\section{Premises}

The static structure factor of a system of $N$ particles is the mean square of one Fourier component of the particle density, divided by $N$. For the ideal Fermi gas it is written $S_0(q)$, where $q$ is the wave number of that component. Its derivation rests on five premises.

\begin{enumerate}
\item The $N$ particles are identical fermions of mass $m$. They move in a $d$-dimensional box of side $L$ and volume $V=L^d$ with periodic boundary conditions, where $d$ is a positive integer.
\item The particles do not interact and feel no external potential. A particle with wave vector $\mathbf{k}$ has the energy $\tfrac12\hbar^2k^2/m$.
\item Each particle has $g$ internal states, labelled $\sigma$, which have the same energy and are equally populated. The density is summed over $\sigma$ and does not change $\sigma$. For carriers in a model band with an isotropic effective mass, $g$ is the product of the spin and valley degeneracies, with $\mathbf{k}$ measured from the valley centre and intervalley terms left out of the density. For atoms in a single internal state, $g=1$.
\item The gas is in its ground state, so the temperature is zero.
\item The thermodynamic limit is taken: $N$ and $V$ go to infinity at a fixed density $n=N/V$.
\end{enumerate}

By the first two premises the single-particle states are the plane waves $V^{-1/2}e^{i\mathbf{k}\cdot\mathbf{r}}$, with each component of $\mathbf{k}$ an integer multiple of $2\pi/L$. Each allowed wave vector therefore takes up a volume $(2\pi)^d/V$ of $k$-space, and in the thermodynamic limit sums become integrals:
\begin{equation}
\sum_{\mathbf{k}}\;\longrightarrow\;\frac{V}{(2\pi)^d}\int d^dk .
\label{eq:sumint}
\end{equation}

The Pauli principle allows at most one particle in each state $(\mathbf{k},\sigma)$. The energy rises with $k=|\mathbf{k}|$, so the ground state $|0\rangle$ is obtained by filling the states from $k=0$ up to a Fermi wave number $k_F$. In the finite box we choose $N$ so that the last shell of equal $k$ is full. The occupation of a state is then
\begin{equation}
f_{\mathbf{k}}=
\begin{cases}
1, & k\le k_F,\\
0, & k>k_F,
\end{cases}
\label{eq:occ}
\end{equation}
for every $\sigma$. The occupied region is called the Fermi ball: an interval for $d=1$, a disc for $d=2$ and a solid sphere for $d=3$. Its volume in $k$-space is
\begin{equation}
W_F=v_d\,k_F^d,\qquad v_d=\frac{\pi^{d/2}}{\Gamma(d/2+1)},
\label{eq:ball}
\end{equation}
where $v_d$ is the volume of the ball of unit radius, with $v_0=1$, $v_1=2$, $v_2=\pi$ and $v_3=4\pi/3$. Counting the occupied states with Eq.~\eqref{eq:sumint} gives
\begin{equation}
N=g\sum_{\mathbf{k}}f_{\mathbf{k}}=\frac{gV}{(2\pi)^d}\,W_F .
\label{eq:count}
\end{equation}
The density is thus $n=gk_F/\pi$ in one dimension, $n=gk_F^2/(4\pi)$ in two and $n=gk_F^3/(6\pi^2)$ in three.

\section{Definition of the structure factor}

Let $\mathbf{r}_j$ be the position of particle $j$. The density operator is $\rho(\mathbf{r})=\sum_j\delta(\mathbf{r}-\mathbf{r}_j)$, and we fix the sign and normalisation of its Fourier components by
\begin{equation}
\rho_{\mathbf{q}}=\int d^dr\,e^{-i\mathbf{q}\cdot\mathbf{r}}\rho(\mathbf{r})
=\sum_{j=1}^{N}e^{-i\mathbf{q}\cdot\mathbf{r}_j},
\label{eq:rhoq}
\end{equation}
where $\mathbf{q}$ is one of the allowed wave vectors of the box. The static structure factor is
\begin{equation}
S(\mathbf{q})=\frac{1}{N}\,\langle\rho_{\mathbf{q}}^\dagger\rho_{\mathbf{q}}\rangle,
\qquad \mathbf{q}\ne0 .
\label{eq:def}
\end{equation}
The point $\mathbf{q}=0$ is excluded because there $\rho_{\mathbf{q}}$ equals the fixed number $N$ and carries no fluctuation. Statements about small $q$ refer to the limit $q\to0$ taken after the thermodynamic limit.

Inserting Eq.~\eqref{eq:rhoq} into Eq.~\eqref{eq:def} produces a double sum over particles. Each of its $N$ diagonal terms equals one, so
\begin{equation}
S(\mathbf{q})=1+\frac{1}{N}\sum_{j\ne l}
\bigl\langle e^{i\mathbf{q}\cdot(\mathbf{r}_j-\mathbf{r}_l)}\bigr\rangle .
\label{eq:pairs}
\end{equation}
If the positions were independent and uniformly distributed, each remaining average would factorise into two averages of a plane wave over the box. These vanish for $\mathbf{q}\ne0$, leaving $S=1$. A departure of $S$ from one therefore measures correlation between the positions of different particles.

\section{From operators to a count of states}

Let $c^\dagger_{\mathbf{k}\sigma}$ add a particle to the state $(\mathbf{k},\sigma)$ and let $c_{\mathbf{k}\sigma}$ remove one. For fermions these operators obey
\begin{equation}
\{c_{\mathbf{k}\sigma},c^\dagger_{\mathbf{k}'\sigma'}\}=\delta_{\mathbf{k}\mathbf{k}'}\delta_{\sigma\sigma'},
\qquad
\{c_{\mathbf{k}\sigma},c_{\mathbf{k}'\sigma'}\}
=\{c^\dagger_{\mathbf{k}\sigma},c^\dagger_{\mathbf{k}'\sigma'}\}=0,
\label{eq:anti}
\end{equation}
where $\{A,B\}=AB+BA$. The last relation gives $(c^\dagger_{\mathbf{k}\sigma})^2=0$, which is the Pauli principle in operator form. The number operator $\hat f_{\mathbf{k}\sigma}=c^\dagger_{\mathbf{k}\sigma}c_{\mathbf{k}\sigma}$ has the ground state as an eigenstate, with the eigenvalue $f_{\mathbf{k}}$ of Eq.~\eqref{eq:occ}.

Multiplying a plane wave of wave vector $\mathbf{k}$ by $e^{-i\mathbf{q}\cdot\mathbf{r}}$ turns it into the plane wave of wave vector $\mathbf{k}-\mathbf{q}$ and leaves $\sigma$ unchanged. Since $\rho_{\mathbf{q}}$ is the sum of this operation over all particles, it takes the form
\begin{equation}
\rho_{\mathbf{q}}=\sum_{\mathbf{k}\sigma}c^\dagger_{\mathbf{k}-\mathbf{q},\sigma}\,c_{\mathbf{k}\sigma}.
\label{eq:rho2}
\end{equation}
Each term moves one particle by $-\mathbf{q}$ in $k$-space. The definition \eqref{eq:def} becomes
\begin{equation}
NS_0(\mathbf{q})=\sum_{\mathbf{k}\sigma}\sum_{\mathbf{k}'\sigma'}
\langle0|\,c^\dagger_{\mathbf{k}\sigma}c_{\mathbf{k}-\mathbf{q},\sigma}\,
c^\dagger_{\mathbf{k}'-\mathbf{q},\sigma'}c_{\mathbf{k}'\sigma'}\,|0\rangle .
\label{eq:four}
\end{equation}

The two operators on the right act first. For $\mathbf{q}\ne0$ they either give zero or produce a state with a hole at $(\mathbf{k}',\sigma')$ and an extra particle at $(\mathbf{k}'-\mathbf{q},\sigma')$. States with different sets of occupation numbers are orthogonal, so a term vanishes unless the two operators on the left restore the original occupations. Their one creation operator must then refill the hole, which requires $\mathbf{k}=\mathbf{k}'$ and $\sigma=\sigma'$. The double sum reduces to a single sum.

In each surviving term the first relation in Eq.~\eqref{eq:anti} turns the middle pair of operators into $1-\hat f_{\mathbf{k}-\mathbf{q},\sigma}$. This factor commutes with $c_{\mathbf{k}\sigma}$, because moving $c_{\mathbf{k}\sigma}$ past two operators of a different state changes the sign twice. Hence
\begin{equation}
c^\dagger_{\mathbf{k}\sigma}c_{\mathbf{k}-\mathbf{q},\sigma}\,
c^\dagger_{\mathbf{k}-\mathbf{q},\sigma}c_{\mathbf{k}\sigma}
=\hat f_{\mathbf{k}\sigma}\bigl(1-\hat f_{\mathbf{k}-\mathbf{q},\sigma}\bigr).
\label{eq:reorder}
\end{equation}
In the ground state the number operators are replaced by their eigenvalues, and the sum over $\sigma$ gives a factor $g$:
\begin{equation}
S_0(\mathbf{q})=\frac{g}{N}\sum_{\mathbf{k}}f_{\mathbf{k}}\bigl(1-f_{\mathbf{k}-\mathbf{q}}\bigr).
\label{eq:pauli}
\end{equation}
A term equals one when the initial state is occupied and the final state is empty, and it equals zero otherwise. Thus $S_0$ is the fraction of the particles that find an empty state after a shift by $-\mathbf{q}$, and it lies between zero and one. The loss of the remaining transitions is called Pauli blocking.

\section{From the count to a volume}

We multiply out the bracket in Eq.~\eqref{eq:pauli}. By Eq.~\eqref{eq:count} the first term gives one. In the second term we replace the sum by an integral with Eq.~\eqref{eq:sumint} and again use Eq.~\eqref{eq:count} for $N$. The factors $g$, $V$ and $(2\pi)^d$ cancel, leaving
\begin{equation}
S_0(q)=1-\frac{W(q)}{W_F},\qquad
W(q)=\int d^dk\,f_{\mathbf{k}}\,f_{\mathbf{k}-\mathbf{q}} .
\label{eq:overlap}
\end{equation}
The integrand equals one where both $|\mathbf{k}|\le k_F$ and $|\mathbf{k}-\mathbf{q}|\le k_F$. So $W(q)$ is the volume common to two balls of radius $k_F$ whose centres are a distance $q$ apart. A rotation of $\mathbf{q}$ does not change this volume, and $S_0$ is therefore a function of the magnitude $q$. We measure that magnitude in units of the diameter of the Fermi ball:
\begin{equation}
x=\frac{q}{2k_F}.
\label{eq:x}
\end{equation}

For $x\ge1$ the centres are at least one diameter apart, so the common volume is zero. No transition is blocked, and $S_0=1$.

For $x<1$ the balls overlap in a lens. Let $k_z$ be the component of $\mathbf{k}$ along $\mathbf{q}$. The squared distances of a point from the two centres differ by
\begin{equation}
|\mathbf{k}|^2-|\mathbf{k}-\mathbf{q}|^2=2q\left(k_z-\frac{q}{2}\right).
\label{eq:plane}
\end{equation}
Where $k_z>q/2$, a point is nearer to the centre $\mathbf{q}$ than to the origin. If such a point lies in the ball around the origin, it lies in the other ball as well. This half of the lens is therefore the cap that the plane $k_z=q/2$ cuts from the Fermi ball. Reflection in that plane exchanges the two balls, so the other half of the lens has the same volume.

The lens thus has the volume of two caps. By the symmetry of the Fermi ball we may take them to be its caps $k_z>q/2$ and $k_z<-q/2$. Removing both leaves the central slab $|k_z|\le q/2$, and Eq.~\eqref{eq:overlap} says that $S_0$ is the volume of this slab divided by the volume of the whole ball.

The cross-section of the Fermi ball at fixed $k_z$ is a ball of dimension $d-1$ and radius $(k_F^2-k_z^2)^{1/2}$. Adding up these cross-sections with Eq.~\eqref{eq:ball} gives
\begin{equation}
W_F-W(q)=2v_{d-1}\int_0^{q/2}\bigl(k_F^2-k_z^2\bigr)^{(d-1)/2}\,dk_z .
\label{eq:slab}
\end{equation}
For $d=1$ the convention $v_0=1$ makes this the length $q$ of the central interval, so the formula covers that case too. With the upper limit $k_F$ in place of $q/2$, the same expression gives $W_F$. We divide the two expressions and substitute $k_z=k_Ft$. The prefactor $2v_{d-1}k_F^d$ cancels, and
\begin{equation}
S_0=\frac{1}{C_d}\int_0^x(1-t^2)^{(d-1)/2}\,dt,\qquad
C_d=\int_0^1(1-t^2)^{(d-1)/2}\,dt .
\label{eq:master}
\end{equation}

\section{The result in any dimension}

The beta function and the regularised incomplete beta function are defined, for $a,b>0$ and $0\le y\le1$, by
\begin{equation}
B(a,b)=\int_0^1u^{a-1}(1-u)^{b-1}\,du,\qquad
I_y(a,b)=\frac{1}{B(a,b)}\int_0^yu^{a-1}(1-u)^{b-1}\,du .
\label{eq:beta}
\end{equation}
The substitution $u=t^2$, with $dt=\tfrac12u^{-1/2}du$, brings the integral in Eq.~\eqref{eq:master} to this form:
\begin{equation}
\int_0^x(1-t^2)^{(d-1)/2}\,dt=\frac12\int_0^{x^2}u^{-1/2}(1-u)^{(d-1)/2}\,du .
\label{eq:subst}
\end{equation}
Comparing exponents gives $a=1/2$ and $b=(d+1)/2$, and setting $x=1$ gives $C_d=\tfrac12B\bigl(\tfrac12,\tfrac{d+1}{2}\bigr)$. The factors $\tfrac12$ cancel in the ratio. Under the five premises, and for $q>0$, the static structure factor is therefore
\begin{equation}
S_0(q)=
\begin{cases}
I_{x^2}\!\left(\dfrac12,\dfrac{d+1}{2}\right), & x<1,\\
1, & x\ge1,
\end{cases}
\qquad x=\frac{q}{2k_F}.
\label{eq:result}
\end{equation}
The two branches join continuously, since $I_1(a,b)=1$. The mass does not appear, and the density and the degeneracy enter through $k_F$.

For $d=1$, $2$ and $3$ the integral in Eq.~\eqref{eq:master} is elementary. In one dimension the integrand is one and $C_1=1$, so
\begin{equation}
S_0=x\qquad(d=1,\ x<1).
\label{eq:one}
\end{equation}

In two dimensions we put $t=\sin\beta$. The integral becomes that of $\cos^2\beta$ from zero to $\arcsin x$, and the antiderivative is $\tfrac12(\beta+\sin\beta\cos\beta)$. The upper limit $x=1$ gives $C_2=\pi/4$, so
\begin{equation}
S_0=\frac{2}{\pi}\left[\arcsin x+x\sqrt{1-x^2}\right]\qquad(d=2,\ x<1).
\label{eq:two}
\end{equation}

In three dimensions the integrand is $1-t^2$. Its integral is $x-x^3/3$, which gives $C_3=2/3$ and
\begin{equation}
S_0=\frac{3x-x^3}{2}=\frac{3q}{4k_F}-\frac{q^3}{16k_F^3}\qquad(d=3,\ x<1).
\label{eq:three}
\end{equation}

\section{Consequences and a sum rule}

Differentiating Eq.~\eqref{eq:master} gives
\begin{equation}
\frac{dS_0}{dx}=\frac{(1-x^2)^{(d-1)/2}}{C_d}\qquad(x<1).
\label{eq:slope}
\end{equation}
This is positive, so $S_0$ rises monotonically from zero to one, and blocking weakens as the momentum transfer grows. For small $x$ the structure factor is linear, $S_0\simeq x/C_d$, with the slopes $1$, $4/\pi$ and $3/2$ in one, two and three dimensions. Density fluctuations of long wavelength are thus suppressed relative to those of independent particles, although the premises contain no force between the particles.

Near $x=1$ we write $1-S_0$ as the integral of Eq.~\eqref{eq:slope} from $x$ to $1$. In that range $1-t^2=(1+t)(1-t)$ tends to $2(1-t)$, so to leading order
\begin{equation}
1-S_0\simeq\frac{2^{(d+1)/2}}{(d+1)\,C_d}\,(1-x)^{(d+1)/2}.
\label{eq:edge}
\end{equation}
The function is therefore not analytic at $q=2k_F$. In one dimension its first derivative with respect to $x$ jumps from $1$ to $0$. In two dimensions the first derivative is continuous and the second diverges as $x\to1$ from below. In three dimensions the second derivative jumps from $-3$ to $0$.

At the same $x$ between zero and one, $S_0$ is larger in three dimensions than in two and larger in two than in one, as the plot of Eqs.~\eqref{eq:one}, \eqref{eq:two} and \eqref{eq:three} shows. All three curves rise linearly from zero and reach the value of independent particles, $S=1$, at $q=2k_F$, beyond which no transition is blocked. The curve for $d=1$ meets this plateau with a kink, while those for $d=2$ and $d=3$ join it with a horizontal tangent.

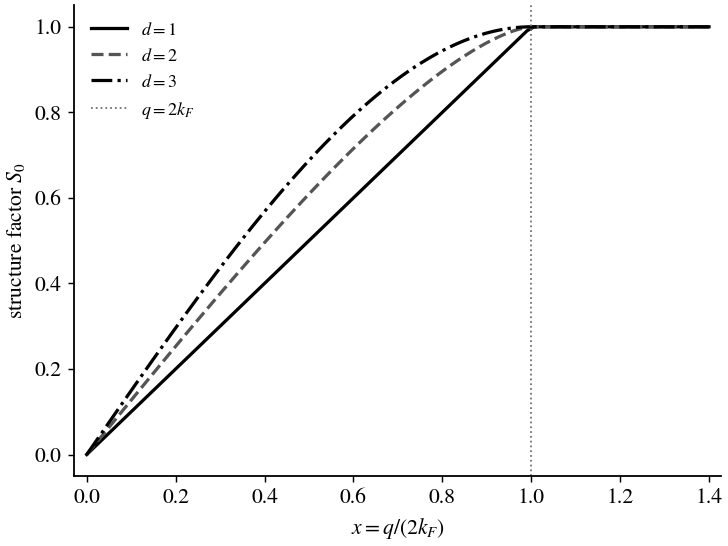

A sum rule follows from Eq.~\eqref{eq:overlap} without use of the slab construction. We integrate $W(q)$ over all $\mathbf{q}$, taking the $\mathbf{q}$ integral first. At fixed $\mathbf{k}$ the factor $f_{\mathbf{k}-\mathbf{q}}$ integrates to $W_F$, and the remaining integral of $f_{\mathbf{k}}$ gives $W_F$ again. Hence $\int d^dq\,(1-S_0)=W_F$. A shell of radius $q$ has the volume $d\,v_d\,q^{d-1}dq$, and with $q=2k_Fx$ the sum rule reads
\begin{equation}
2^d\,d\int_0^1x^{d-1}\,(1-S_0)\,dx=1 .
\label{eq:sumrule}
\end{equation}
For $d=1$ the left side is $2\cdot\tfrac12=1$. For $d=2$ an integration by parts with Eq.~\eqref{eq:slope} turns it into $(16/\pi)\int_0^1x^2\sqrt{1-x^2}\,dx=1$. For $d=3$ it is $24\,(\tfrac13-\tfrac38+\tfrac1{12})=1$. All three explicit forms thus satisfy the sum rule.

\section{Light scattering as a measure of the structure factor}

Let a plane light wave of wavelength $\lambda$ and wave number $K=2\pi/\lambda$ fall on a three-dimensional gas of atoms that obeys the five premises. We describe the scattering by three further premises.

\begin{enumerate}
\item[6.] The light is weak, so Fermi's golden rule applies. Each photon scatters at most once, and each scattering event starts from the ground state of the gas.
\item[7.] Every atom scatters with the same amplitude, independent of its momentum, and keeps its internal state. It radiates as an electric dipole parallel to the linear polarisation of the incident light.
\item[8.] The change of the photon's wave number caused by the recoil of the atom is set to zero in the scattering amplitude, in the density of final photon states and in the transferred wave vector.
\end{enumerate}

A photon that scatters from $\mathbf{K}_{\mathrm{in}}$ to $\mathbf{K}_{\mathrm{out}}$ at atom $j$ contributes the phase factor $e^{-i\mathbf{q}\cdot\mathbf{r}_j}$, where $\mathbf{q}=\mathbf{K}_{\mathrm{out}}-\mathbf{K}_{\mathrm{in}}$. By premise 7 the total amplitude is the single-atom amplitude times the sum of these factors, which is $\rho_{\mathbf{q}}$. The term $\mathbf{q}=0$ leaves both the gas and the direction of the photon unchanged and is not counted as scattering.

The golden rule adds the squared matrix elements over all final states $|\alpha\rangle$ of the gas. The delta function that conserves energy is removed by the integral over the energy of the outgoing photon. By premise 8 the remaining factors are the same for every $|\alpha\rangle$ and combine into the rate $\gamma$ per unit solid angle of a single atom. Completeness of the final states then gives the rate per unit solid angle of the gas:
\begin{equation}
\frac{dw}{d\Omega}=\gamma\sum_\alpha\bigl|\langle\alpha|\rho_{\mathbf{q}}|0\rangle\bigr|^2
=\gamma\,\langle0|\rho_{\mathbf{q}}^\dagger\rho_{\mathbf{q}}|0\rangle
=N\gamma\,S_0(q).
\label{eq:rate}
\end{equation}
So $S_0$ is the scattering rate of the Fermi gas divided by that of $N$ independent atoms, for which $S=1$.

Let $\theta$ be the angle between $\mathbf{K}_{\mathrm{in}}$ and $\mathbf{K}_{\mathrm{out}}$. Both have the length $K$, so $(q/K)^2=2(1-\cos\theta)=4\sin^2(\theta/2)$ and
\begin{equation}
x=\kappa\sin\frac{\theta}{2},\qquad \kappa=\frac{K}{k_F}.
\label{eq:angle}
\end{equation}
For $\kappa<1$ we have $x<1$ at every angle, and the scattering is reduced in all directions.

To find the total rate, let $\varphi$ be the azimuth about the beam, measured from the polarisation. The dipole radiation pattern, normalised to the total rate $w_1$ of a single atom, is
\begin{equation}
\gamma=\frac{3w_1}{8\pi}\bigl(1-\sin^2\theta\cos^2\varphi\bigr).
\label{eq:dipole}
\end{equation}
The structure factor does not depend on $\varphi$, and the integral of the bracket over $\varphi$ is $\pi(1+\cos^2\theta)$. The total rate $w$, relative to that of independent atoms, is therefore
\begin{equation}
R=\frac{w}{Nw_1}=\frac38\int_0^\pi(1+\cos^2\theta)\,S_0\,\sin\theta\,d\theta .
\label{eq:Rdef}
\end{equation}
We substitute $\xi=\sin(\theta/2)$, so that $\cos\theta=1-2\xi^2$ and $\sin\theta\,d\theta=4\xi\,d\xi$. For $\kappa\le1$, Eq.~\eqref{eq:three} holds over the whole range, and
\begin{equation}
R=\frac32\int_0^1\bigl(1-2\xi^2+2\xi^4\bigr)\bigl(3\kappa\xi^2-\kappa^3\xi^4\bigr)\,d\xi .
\label{eq:Rs}
\end{equation}
The first bracket integrates against $\xi^2$ to $\tfrac13-\tfrac25+\tfrac27=\tfrac{23}{105}$ and against $\xi^4$ to $\tfrac15-\tfrac27+\tfrac29=\tfrac{43}{315}$. Collecting the terms gives
\begin{equation}
R=\frac{69}{70}\,\kappa-\frac{43}{210}\,\kappa^3\qquad(\kappa\le1).
\label{eq:R}
\end{equation}

\section{Numerical illustration: degenerate lithium-6}

An atom of $^6$Li consists of three protons, three neutrons and three electrons, an odd number of fermions, and is therefore a fermion. We model a gas of these atoms by premises 1 to 8, with $d=3$, a single internal state ($g=1$) and the mass taken as $m=6$~amu. The model has an assumed uniform density $n=10^{14}\,\mathrm{cm^{-3}}$ and is lit at an assumed wavelength $\lambda=670$~nm. The numbers that follow are those of this model.

Equation~\eqref{eq:count} gives the Fermi wave number
\begin{equation}
k_F=(6\pi^2n)^{1/3}=18.1\,\mu\mathrm{m}^{-1}.
\label{eq:kFnum}
\end{equation}
The light has $K=9.38\,\mu\mathrm{m}^{-1}$, so $\kappa=0.518$. The condition $\kappa<1$ is equivalent to $n>K^3/(6\pi^2)=1.39 \times 10^{13}\,\mathrm{cm^{-3}}$, which the assumed density meets.

The change of wave number dropped in premise 8 can be bounded. An atom that goes from $\mathbf{k}$ to $\mathbf{k}-\mathbf{q}$ gains the energy $\tfrac12\hbar^2(q^2-2\mathbf{k}\cdot\mathbf{q})/m$. A gas in its ground state cannot give energy to the photon, so $q/K\le2$, and with $k\le k_F$ the gain is at most $2\hbar^2K(K+k_F)/m$. Dividing by the photon energy $\hbar cK$, where $c$ is the speed of light, gives
\begin{equation}
\frac{|\Delta K|}{K}\le\frac{2\hbar(K+k_F)}{mc}=1.9 \times 10^{-9}.
\label{eq:bound}
\end{equation}

Equations~\eqref{eq:angle} and \eqref{eq:three} give the structure factor at each scattering angle, and $1-S_0$ is the blocked fraction.

\begin{center}
\begin{tabular}{cccc}
\hline
$\theta$ (rad) & $x$ & $S_0$ & $1-S_0$\\
\hline
$\pi/6$ & $0.134$ & $0.200$ & $0.800$\\
$\pi/3$ & $0.259$ & $0.380$ & $0.620$\\
$\pi/2$ & $0.367$ & $0.525$ & $0.475$\\
$2\pi/3$ & $0.449$ & $0.628$ & $0.372$\\
$\pi$ & $0.518$ & $0.708$ & $0.292$\\
\hline
\end{tabular}
\end{center}

The blocked fraction falls as the angle grows, because a larger momentum transfer carries more of the atoms out of the Fermi ball. In backscattering, where the transfer is largest, $29.2$\,\% of the atoms still find their final state occupied. Summed over all directions, Eq.~\eqref{eq:R} gives
\begin{equation}
R=0.482.
\label{eq:Rnum}
\end{equation}
Pauli blocking thus removes $51.8$\,\% of the scattering, and the model gas scatters less than half as much light as the same number of independent atoms.